\section*{Spiral growth of a dislocated facet}

\textbf{Conventions.} A flat facet of a crystal touches its own melt, which has the composition of the crystal. The melting temperature is $T_m$, the facet is at $T$, and the undercooling $\Delta T=T_m-T>0$ is uniform over the facet. The latent heat $L>0$ is counted per volume of crystal. A step has height $h$ and free energy $b$ per length, the same for all step directions. A straight step advances at $v=q\,\Delta T$ with constant $q$. Neighbouring steps do not influence each other's speed. The facet advances along its normal at $V$. The curvature $\kappa$ of a step is positive where the centre of curvature lies on the side of the upper terrace.

\subsection*{Problem 1: driving force}
Find the free energy $\Delta g$ released per volume of crystal formed at the undercooling $\Delta T$. Pressure is constant, and the latent heat and the entropy of melting keep their values at $T_m$.

\textbf{Solution.} At $T_m$ the two phases have equal free energy, so the entropy of melting per volume of crystal is $L/T_m$. At the temperature $T$ the melt exceeds the crystal in enthalpy by $L$ and in entropy by $L/T_m$. Hence
\begin{equation}
\Delta g = L-T\,\frac{L}{T_m}=\frac{L\,\Delta T}{T_m}.
\label{eq:drive}
\end{equation}
It is positive for an undercooled melt, so freezing lowers the free energy.

\subsection*{Problem 2: critical radius}
A round terrace of radius $r$ and height $h$ lies on the facet. Find the radius $r^*$ at which it neither gains nor loses free energy by a small change of size, and decide whether this balance is stable.

\textbf{Solution.} The terrace costs the free energy of its edge and gains that of its volume:
\begin{equation}
G(r)=2\pi r\,b-\pi r^2h\,\Delta g .
\label{eq:island}
\end{equation}
The derivative is $G'(r)=2\pi b-2\pi r h\,\Delta g$. It vanishes at
\begin{equation}
r^*=\frac{b}{h\,\Delta g}=\frac{b\,T_m}{h\,L\,\Delta T},
\label{eq:rstar}
\end{equation}
where \eqref{eq:drive} has been inserted. The second derivative is $-2\pi h\,\Delta g<0$, so $G$ has a maximum there, of height
\begin{equation}
G(r^*)=\pi b\,r^* .
\end{equation}
The balance is unstable: a smaller terrace lowers its free energy by shrinking, a larger one by growing. A perfect facet must pass this barrier for each new layer. A step that cannot close and vanish removes the need for it.

\subsection*{Problem 3: speed of a curved step}
The speed of a step is proportional to the free energy released per area of terrace that it covers. Express the normal speed $v_n$ of a step of curvature $\kappa$ by $v$ and $r^*$.

\textbf{Solution.} Let a step element of length $ds$ advance by $\delta n$ along its normal. It covers the area $ds\,\delta n$, and its length grows by $\kappa\,ds\,\delta n$. The free energy released per covered area is therefore
\begin{equation}
f=h\,\Delta g-b\,\kappa .
\label{eq:force}
\end{equation}
For the round terrace, $\kappa=1/r$, and \eqref{eq:force} equals $-G'(r)/(2\pi r)$, as it must.

A straight step has $f=h\,\Delta g=hL\,\Delta T/T_m$ and the speed $q\,\Delta T$. The factor between speed and $f$ is thus $qT_m/(hL)$, and
\begin{equation}
v_n=\frac{qT_m}{hL}\left(\frac{hL\,\Delta T}{T_m}-b\,\kappa\right)
=v\,(1-r^*\kappa),\qquad v=q\,\Delta T .
\label{eq:steplaw}
\end{equation}
A step with $\kappa=1/r^*$ stands still.

\subsection*{Problem 4: the step that a dislocation supplies}
A crystal has the zinc-blende lattice with cubic lattice parameter $a_c$. Its facet is (111), with unit normal $\mathbf n=[111]/\sqrt3$. A dislocation with Burgers vector $\mathbf B$ ends on the facet.

(a) Find the spacing of the lattice planes parallel to the facet.

(b) Find the height of the step that ends at the dislocation, for $\mathbf B=\frac{a_c}{2}[110]$ and for $\mathbf B=\frac{a_c}{2}[1\bar10]$.

\textbf{Solution.} (a) The lattice vectors are $\frac{a_c}{2}[ijk]$ with integers $i,j,k$ whose sum is even. Their heights above the facet plane are $a_c(i+j+k)/(2\sqrt3)$. These are the whole multiples of $a_c/\sqrt3$, which is the spacing.

(b) A circuit on the surface around the point of emergence fails to close in height by $|\mathbf n\cdot\mathbf B|$. A step of this total height must therefore start at that point. For the first vector,
\begin{equation}
h=\mathbf n\cdot\frac{a_c}{2}[110]=\frac{a_c}{\sqrt3},
\label{eq:height}
\end{equation}
one lattice-plane spacing. If the dislocation line runs along $[110]$, it is a pure screw that meets the facet obliquely. For the second vector the product is zero: the Burgers vector lies in the facet, and no step ends at the dislocation.

The step of height \eqref{eq:height} has one end fixed at the dislocation. The rest of it advances, so it winds up into a spiral around the fixed end.

\subsection*{Problem 5: spacing of the spiral arms}
Take the rotating spiral to be Archimedean,
\begin{equation}
r=a\psi,\qquad \psi=\varphi+\omega t,
\label{eq:arch}
\end{equation}
with polar angle $\varphi$ and $\psi\ge0$. The dislocation is at $r=0$.

(a) Fix $a$ and $\omega$ by the step law \eqref{eq:steplaw} at the centre and far from it, and find the spacing $\lambda$ of the arms.

(b) Find the largest mismatch between this spiral and the step law in between.

\textbf{Solution.} (a) The curvature of a curve $r(\psi)$ in polar coordinates is $(r^2+2r'^2-rr'')/(r^2+r'^2)^{3/2}$. With $r'=a$ and $r''=0$ it becomes
\begin{equation}
\kappa=\frac{2+\psi^2}{a\,(1+\psi^2)^{3/2}} .
\label{eq:curv}
\end{equation}
At the centre $\kappa=2/a$. The end of the step is fixed there, so $v_n=0$ and $\kappa=1/r^*$. This gives $a=2r^*$. One turn raises $r$ by $2\pi a$, hence
\begin{equation}
\lambda=2\pi a=4\pi r^* .
\label{eq:lambda}
\end{equation}
In a fixed direction $\varphi$ the radius of an arm grows at the rate $a\omega$. Far out, the normal of the step is radial and $\kappa\to0$, so $a\omega=v$ and
\begin{equation}
\omega=\frac{v}{2r^*} .
\label{eq:omega}
\end{equation}

(b) The cosine of the angle between the step normal and the radius is $\psi/\sqrt{1+\psi^2}$. The rotation thus requires the normal speed
\begin{equation}
v_n^{\rm rot}=\frac{a\omega\,\psi}{\sqrt{1+\psi^2}} ,
\label{eq:vrot}
\end{equation}
while the step law allows $v(1-r^*\kappa)$. With $a=2r^*$ and $a\omega=v$ the difference, divided by $v$, is
\begin{equation}
\delta(\psi)=\frac{\psi}{\sqrt{1+\psi^2}}-1+\frac{2+\psi^2}{2(1+\psi^2)^{3/2}} .
\end{equation}
It vanishes at $\psi=0$ and for $\psi\to\infty$. Its derivative is
\begin{equation}
\delta'(\psi)=-\frac{\psi^3-2\psi^2+4\psi-2}{2(1+\psi^2)^{5/2}} .
\end{equation}
The cubic in the numerator rises steadily, since its derivative $3\psi^2-4\psi+4$ has no real zero. It therefore has a single root, $\psi_m=0.639$, and $\delta$ has its maximum there:
\begin{equation}
\delta(\psi_m)=0.259 .
\end{equation}
This point lies at $r=1.28\,r^*$. The Archimedean spiral obeys the step law at both ends and misses it in between by at most this fraction of $v$. The spacing \eqref{eq:lambda} is accordingly an estimate, and so is its numerical factor $4\pi$.

The plot below shows the normal speed that the rotation requires and the one that the step law allows, both divided by $v$, along the spiral with $a=2r^*$ and $a\omega=v$. The two curves start together from zero at the dislocation and approach $v$ far out. In between the rotation demands a faster step than the step law allows, and the gap is widest at $\psi_m$.

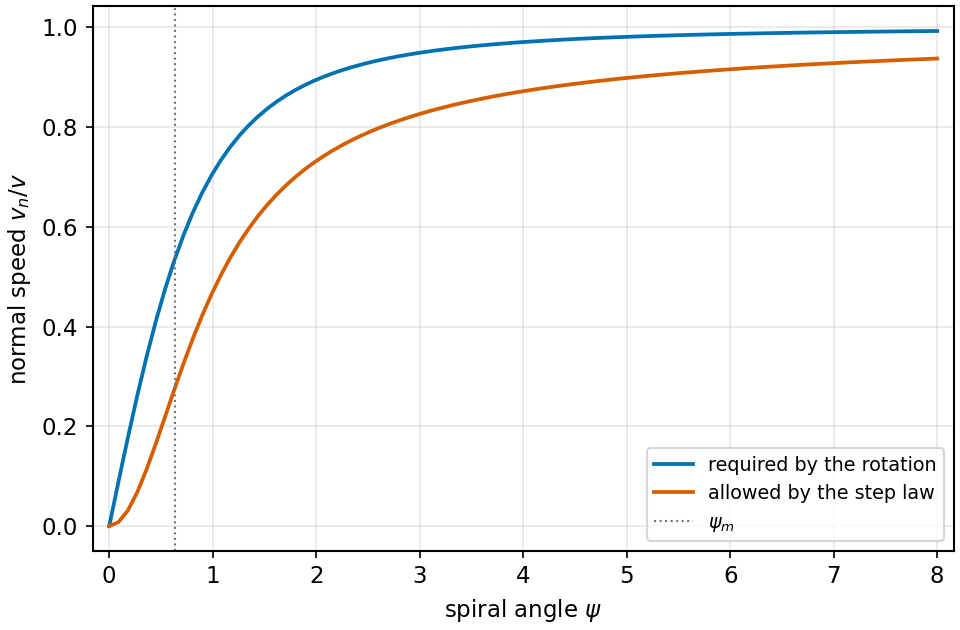

\subsection*{Problem 6: the parabolic growth law}
(a) Find the growth speed $V$ of the facet from the rotation of the spiral.

(b) Confirm the link between $V$ and $\omega$ by counting the crystallised volume.

(c) Express the undercooling by $V$.

\textbf{Solution.} (a) An arm passes a fixed point of the facet once in each period $2\pi/\omega$, and each passage raises the surface by $h$. With \eqref{eq:lambda} and \eqref{eq:omega},
\begin{equation}
V=\frac{h\,\omega}{2\pi}=\frac{h\,v}{\lambda}=\frac{h\,q\,\Delta T}{4\pi r^*} .
\label{eq:flow}
\end{equation}
Inserting $r^*$ from \eqref{eq:rstar} gives
\begin{equation}
\boxed{\,V=\frac{q\,h^2L}{4\pi\,b\,T_m}\,(\Delta T)^2\,}
\label{eq:law}
\end{equation}
One power of $\Delta T$ comes from the speed of the steps, the other from their density $1/\lambda$. Likewise one factor $h$ is the height gained per passage, and the other comes from the critical radius.

(b) A disc of radius $a\Psi$ around the dislocation holds the part $0\le\psi\le\Psi$ of the spiral. The length element is $ds=a\sqrt{1+\psi^2}\,d\psi$. With \eqref{eq:vrot} the volume added per time is
\begin{equation}
h\int v_n^{\rm rot}\,ds=h\,\omega a^2\int_0^{\Psi}\psi\,d\psi=\tfrac12\,h\,\omega a^2\Psi^2 .
\end{equation}
Division by the area $\pi a^2\Psi^2$ returns $h\omega/(2\pi)$, in agreement with \eqref{eq:flow}.

(c) Solving \eqref{eq:law} for the positive root,
\begin{equation}
\Delta T=\sqrt{\frac{4\pi\,b\,T_m V}{q\,h^2L}} .
\label{eq:inverse}
\end{equation}

\subsection*{Problem 7: a dislocated gallium arsenide (111) facet}
A model of a gallium arsenide crystal is pulled from its melt along $[111]$. Its flat (111) facet is normal to the pulling axis and stays at a fixed height in the furnace. One dislocation with $\mathbf B=\frac{a_c}{2}[110]$ ends at the centre of the facet. The model assumes the zinc-blende lattice and these parameters:

\begin{center}
\begin{tabular}{lll}
assumed quantity & symbol & value\\ \hline
lattice parameter & $a_c$ & 0.56 nm\\
melting temperature & $T_m$ & 1500 K\\
latent heat per volume & $L$ & 3500 J/cm$^3$\\
step free energy per length & $b$ & 60 meV/nm\\
step kinetic coefficient & $q$ & 10 cm/(s\,K)
\end{tabular}
\end{center}

(a) The pulling speed is 3000 nm/s. Find the undercooling of the facet, the critical radius, the arm spacing, the step speed and the number of turns per second.

(b) Tabulate $V$ and $\lambda$ for undercoolings of 0.05, 0.1 and 0.2 K. State what a fourfold pulling speed does to the answers of (a).

(c) The facet has a radius $R_f$ of 0.2 cm. The isotherms are planes parallel to it, and the temperature rises into the melt with an assumed gradient $\Gamma$ of 100 K/cm. By what fraction does the undercooling vary between the centre and the edge of the growth hillock?

\textbf{Solution.} (a) The facet stays at a fixed height while the crystal is drawn away, so $V$ equals the pulling speed. From \eqref{eq:height} the step height is $h=0.323$ nm. Equation \eqref{eq:inverse} gives
\begin{equation}
\Delta T=0.122\ \mathrm{K} .
\end{equation}
The other quantities follow from \eqref{eq:rstar}, \eqref{eq:lambda} and $v=q\,\Delta T$:
\begin{equation}
r^*=105\ \mathrm{nm},\qquad
\lambda=1310\ \mathrm{nm},\qquad
v=1.22\ \mathrm{cm/s} .
\end{equation}
The spiral makes $v/\lambda=V/h$ turns per second, which is 9280.

(b) Equations \eqref{eq:law} and \eqref{eq:lambda} give for the model facet

\begin{center}
\begin{tabular}{ccc}
$\Delta T$ (K) & $V$ (nm/s) & $\lambda$ (nm)\\ \hline
0.05 & 505 & 3200\\
0.1 & 2020 & 1600\\
0.2 & 8080 & 801
\end{tabular}
\end{center}

Each doubling of $\Delta T$ quadruples $V$ and halves $\lambda$. Conversely, a fourfold pulling speed doubles the undercooling and the step speed, halves the critical radius and the arm spacing, and quadruples the number of turns per second.

(c) A radius of the facet crosses $R_f/\lambda$ arms, so the centre of the hillock stands higher than its edge by
\begin{equation}
\frac{h R_f}{\lambda}=492\ \mathrm{nm} .
\end{equation}
The centre reaches further into the hotter melt, and its undercooling is smaller than that of the edge. Relative to the undercooling $\Delta T$ at the centre, the difference is
\begin{equation}
\varepsilon=\frac{\Gamma h R_f}{\lambda\,\Delta T}
=\frac{\Gamma R_f\,h^2L}{4\pi\,b\,T_m},
\end{equation}
where $\lambda\,\Delta T=4\pi bT_m/(hL)$ has been used. The undercooling cancels, so $\varepsilon$ does not depend on the pulling speed. For the model facet $\varepsilon$ is 4.0\%. The spiral computed for uniform undercooling thus builds a hillock over which the undercooling varies by this fraction.